# Meniscus height under a wide Czochralski crystal

A crystal pulled from a melt holds a raised ring of liquid at its edge. When the crystal radius $R$ is much larger than the capillary length $a$, the growth interface stands at the height

$$h=a\sqrt{1-\sin\alpha},\qquad a^2=\frac{2\gamma}{\rho_l g},$$

above the free melt level. Here $\gamma$ is the surface tension of the melt, $\rho_l$ its density and $g$ the gravitational acceleration. The factor 2 belongs to the definition of $a$ used on this page.

## Conventions

- The height $z$ is measured upward from the flat melt surface far from the crystal. The interface is taken as flat, so its height equals that of the contact line, $z=h$.
- The angle $\alpha$ lies between the meniscus and the vertical at the contact line. It is positive when the meniscus runs outward on its way down, and $0<\alpha<\pi/2$.
- The angle $\varphi$ is the inclination of the meniscus from the horizontal. It tends to 0 far away and equals $\pi/2-\alpha$ at the contact line.
- The growth angle $\alpha_g$ is the angle between the meniscus and the crystal side wall at the contact line. The wall of a cylinder is vertical, so a cylindrical crystal has $\alpha=\alpha_g$.

The melt is at rest, the gas pressure is uniform, and $\gamma$ and $\rho_l$ are constant.

## Route 1: pressure and curvature

### The local balance

Let the meniscus be $z(r)$ for $r\ge R$, where $r$ is the distance from the crystal axis. Hydrostatics gives the melt pressure just under the surface. At the free level, where the surface is flat, it equals the gas pressure. At height $z$ it is lower than the gas pressure by $\rho_l g z$.

The Young–Laplace law sets this pressure difference equal to $\gamma$ times the sum of the two principal curvatures. A curvature counts as positive when its centre lies on the gas side. For a surface $z(r)$ this reads

$$\gamma\,\frac1r\frac{d}{dr}\!\left(\frac{r\,z'}{\sqrt{1+z'^2}}\right)=\rho_l g z .$$

The surface falls outward, so $z'=-\tan\varphi$ and $z'/\sqrt{1+z'^2}=-\sin\varphi$. The left side then splits into two parts:

$$\gamma\left(-\cos\varphi\,\frac{d\varphi}{dr}-\frac{\sin\varphi}{r}\right)=\rho_l g z .$$

The first part is the curvature in the vertical plane through the axis. The second comes from the circular outline of the crystal.

### Height as the variable

Because the surface falls steadily, $z$ can replace $r$ as the independent variable. With $d\varphi/dr=-\tan\varphi\,d\varphi/dz$ and $\rho_l g/\gamma=2/a^2$,

$$\sin\varphi\,\frac{d\varphi}{dz}-\frac{\sin\varphi}{r}=\frac{2z}{a^2}.$$

The first term is $-d(\cos\varphi)/dz$. Integrate from the free level, where $z=0$ and $\varphi=0$, to the contact line, where $z=h$ and $\cos\varphi=\sin\alpha$:

$$1-\sin\alpha-J=\frac{h^2}{a^2},\qquad J=\int_0^h\frac{\sin\varphi}{r}\,dz .$$

### The wide crystal

On the meniscus $0\le\sin\varphi\le1$ and $r\ge R$, hence $0\le J\le h/R$. Since $J\ge0$, the height obeys $h\le a$, and therefore $J\le a/R$. As $a/R$ tends to 0, $J$ vanishes and

$$h^2=a^2(1-\sin\alpha).$$

The positive root is the stated result.

### How wide is wide

The same integral bounds the effect of a finite radius. Write $h_\infty=a\sqrt{1-\sin\alpha}$ for the wide-crystal height and $h$ for the height at radius $R$, both with the same $\alpha$. Then

$$h_\infty^2-h^2=a^2J\le\frac{a^2h}{R}.$$

Divide by $h_\infty+h$. Because $h\le h_\infty$, the ratio $h/(h_\infty+h)$ is at most $1/2$, so

$$0\le h_\infty-h\le\frac{a^2}{2R}.$$

The round outline lowers the meniscus, and the lowering is at most $a^2/(2R)$.

### Reading the result as a force balance

Multiplied by $\gamma$, the wide-crystal equation becomes

$$\gamma-\gamma\sin\alpha=\tfrac12\rho_l g h^2 .$$

Consider the melt outside a vertical plane through the contact line, per unit length of edge. The flat surface far away pulls it outward with $\gamma$. The meniscus at the contact line pulls it inward with the horizontal component $\gamma\sin\alpha$. On the plane between $z=0$ and $z=h$ the melt pressure falls short of the gas pressure by $\rho_l g z$, which amounts to an inward force $\tfrac12\rho_l g h^2$. The three forces add to zero.

## Route 2: least energy

This route uses neither the Young–Laplace law nor a differential equation for the curvature. It compares the energies of all candidate surfaces and finds the lowest.

### The energy

Treat the crystal edge as straight, which is the limit of large $R$. Let $x\ge0$ be the horizontal distance from the edge. Hold the contact line at a height $h$ with $0<h<a$. Candidate surfaces are continuous, piecewise smooth profiles $z(x)$ with $z(0)=h$, $0\le z\le h$ and $z\to0$ far away.

Relative to a flat surface at $z=0$, each unit length of edge carries the energy

$$E=\int_0^\infty\left[\gamma\left(\sqrt{1+z'^2}-1\right)+\tfrac12\rho_l g z^2\right]dx .$$

The first term is the cost of extra surface. The second is the work of lifting melt from a wide reservoir at $z=0$ into a column of height $z$. The melt under the crystal has a fixed shape at fixed $h$, so it adds a constant that does not affect the comparison.

### A lower bound that every profile obeys

Put $p=-z'$. For any angle $\varphi$,

$$(1+p^2)-(p\sin\varphi+\cos\varphi)^2=(p\cos\varphi-\sin\varphi)^2\ge0,$$

and therefore

$$\sqrt{1+p^2}\ge p\sin\varphi+\cos\varphi .$$

For $0\le\varphi<\pi/2$, equality holds when $p=\tan\varphi$ and for no other $p$.

The angle is still free. Choose it as a function of height by

$$\cos\varphi(z)=1-\frac{z^2}{a^2},\qquad 0\le\varphi<\frac{\pi}{2}.$$

This is possible because $0\le z\le h<a$. At this stage $\varphi(z)$ is a chosen function and not yet the inclination of any surface. With $\tfrac12\rho_l g=\gamma/a^2$, the integrand of $E$ satisfies

$$\gamma\left(\sqrt{1+p^2}-1+\frac{z^2}{a^2}\right)\ge\gamma\left(p\sin\varphi+\cos\varphi-1+\frac{z^2}{a^2}\right)=\gamma\,p\sin\varphi(z).$$

Since $p\,dx=-dz$, the integral of the right side depends on the end points alone:

$$E\ge\gamma\int_0^h\sin\varphi(z)\,dz .$$

All candidates share this bound.

### The surface that reaches the bound

Equality requires $-z'=\tan\varphi(z)$ along the whole profile. From the choice of $\varphi$,

$$\sin\varphi=\frac za\sqrt{2-\frac{z^2}{a^2}},\qquad -z'=\frac{(z/a)\sqrt{2-z^2/a^2}}{1-z^2/a^2}.$$

The slope is a smooth function of $z$ for $0\le z\le h<a$, so the starting value $z(0)=h$ fixes one profile. For small $z$ the slope is $-z'\approx\sqrt2\,z/a$, so the profile decays exponentially to the free level over the length $a/\sqrt2$. It is a valid candidate and the unique surface of least energy.

On this surface $\varphi(z)$ has become the true inclination. At the contact line it equals $\pi/2-\alpha$, so

$$\sin\alpha=\cos\varphi(h)=1-\frac{h^2}{a^2}.$$

Solved for the height, this is again $h=a\sqrt{1-\sin\alpha}$. Route 2 starts from a height and finds the angle. The growth condition $\alpha=\alpha_g$ then selects the height at which a cylinder grows.

### The value of the energy

With $s=z/a$ the bound can be integrated:

$$E_{\min}=\gamma a\int_0^{h/a}s\sqrt{2-s^2}\,ds=\frac{\gamma a}{3}\left[2\sqrt2-(1+\sin\alpha)^{3/2}\right].$$

## Checks on the profile

The least-energy profile of route 2 can be put into the local balance of route 1. For a straight edge its curvature is $\sin\varphi\,d\varphi/dz=-d(\cos\varphi)/dz=2z/a^2$, as the Young–Laplace law requires.

A second check uses the vertical forces. The raised melt outside the edge has the weight $\rho_l g\int_0^\infty z\,dx$ per unit length. With $dx=-\cot\varphi\,dz$ this becomes

$$2\gamma\int_0^{h/a}\frac{1-s^2}{\sqrt{2-s^2}}\,ds=\gamma\,\frac ha\sqrt{2-\frac{h^2}{a^2}}=\gamma\cos\alpha .$$

The right side is the vertical component of the surface tension at the contact line, which carries this weight.

## Numbers for a large silicon body

Take a body of 300 mm diameter and $g$ = 9.81 m/s². The model melt has an assumed surface tension of 0.75 N/m and an assumed density of 2500 kg/m³. The growth angle is assumed to be 11°. The results below belong to this model.

| Quantity | Model value |
|---|---|
| Capillary length $a$ | 7.82 mm |
| Ratio $a/R$ | 0.0521 |
| Wide-crystal height $h$ | 7.04 mm |
| Largest lowering by finite radius, $a^2/(2R)$ | 0.204 mm |
| The same lowering relative to $h$ | 2.90 % |

The meniscus height at this diameter therefore lies between 6.83 mm and 7.04 mm.

The energy bound can be tried on the same model. The least energy is 0.510 in units of $\gamma a$. The simple trial profile $z=h\,e^{-\sqrt2x/a}$ has the same end points and costs 0.533 in these units, which is more.

## What the height does to the diameter

Let the newly formed side wall lean from the vertical by an angle $\beta$, positive when the crystal widens as it grows. The growth angle is measured from the wall, so

$$\alpha=\alpha_g+\beta .$$

When a length $d\ell$ of crystal is added, the radius changes by $dR=\tan\beta\,d\ell$. The sign of $\beta$ follows from the height. Differentiating the result gives

$$\frac{dh}{d\alpha}=-\frac{a\cos\alpha}{2\sqrt{1-\sin\alpha}}=-\frac a2\sqrt{1+\sin\alpha}.$$

The derivative is negative. An interface above the cylinder height has a smaller $\alpha$, so $\beta<0$ and the crystal narrows. An interface below that height makes it widen.

The interface height falls steadily as $\alpha$ increases. The curve shows $h=a\sqrt{1-\sin\alpha}$ for the wide-crystal model, with $\gamma$ = 0.75 N/m, $\rho_l$ = 2500 kg/m³ and $g$ = 9.81 m/s² held fixed. The marked lines meet on it at $\alpha_g$ = 11° and $h$ = 7.04 mm, where a cylinder grows; the crystal narrows on the part of the curve to the left of this point and widens on the part to the right.

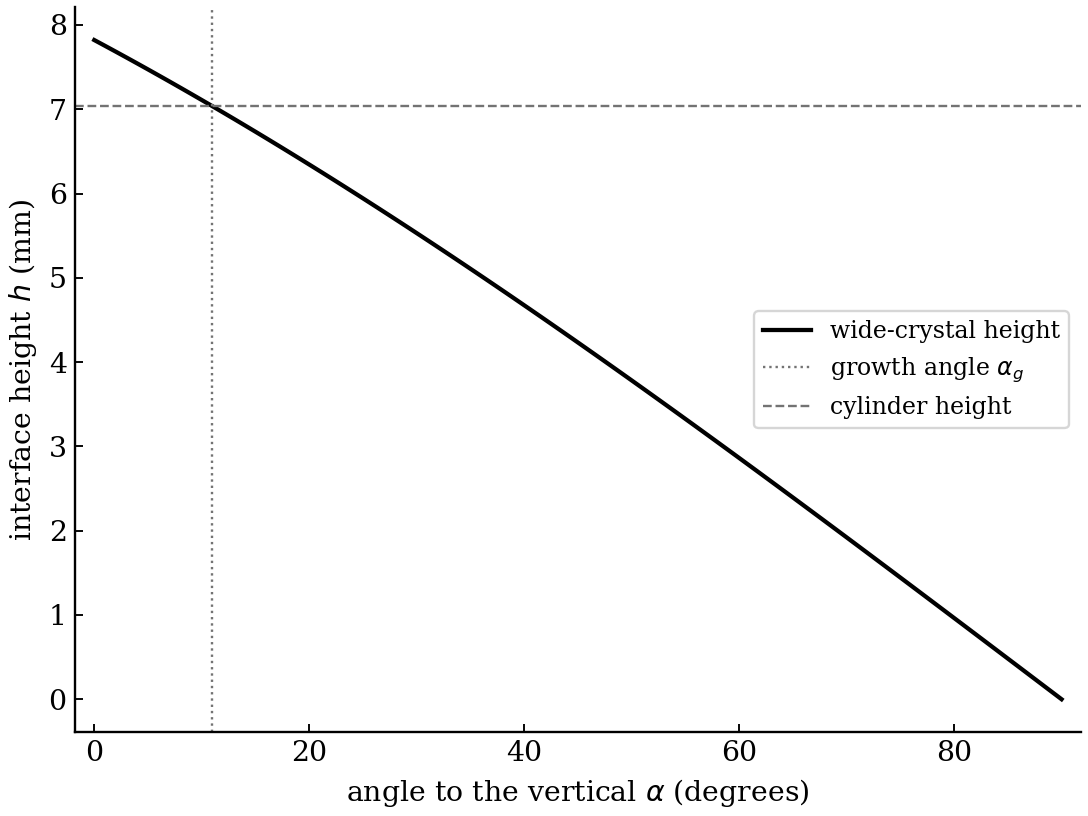

In the wide-crystal model above, raise the interface by 0.1 mm from the cylinder height and hold it there. The relation $\sin\alpha=1-h^2/a^2$ then gives a wall that leans inward by 1.35°. Over 10 mm of new crystal the radius shrinks by 0.236 mm.

## What each route assumes

**Both routes** assume a melt at rest, uniform gas pressure, constant $\gamma$ and $\rho_l$, and a free level that is flat far from the crystal. Both identify the interface height with the height of the contact line. The step from $\alpha$ to $\alpha_g$ is a separate premise: the side wall is vertical and the growth angle has a fixed value.

**Route 1** assumes the Young–Laplace law at each point of the surface, and a meniscus that falls steadily outward with $0\le\varphi\le\pi/2$. It starts from a round crystal, and the large radius enters at the end, when $J$ is dropped. This order of steps yields the bound $a^2/(2R)$.

**Route 2** assumes that the equilibrium surface has the least sum of surface energy and gravitational energy at a fixed contact line. It takes the edge as straight from the start, so it gives no finite-radius bound. Its candidates are single-valued profiles between the free level and the contact line, with $h<a$. A steady fall of the surface is not assumed; it follows from the condition for equality. Within this class the route also proves that the meniscus is the unique minimum and therefore stable at fixed contact line.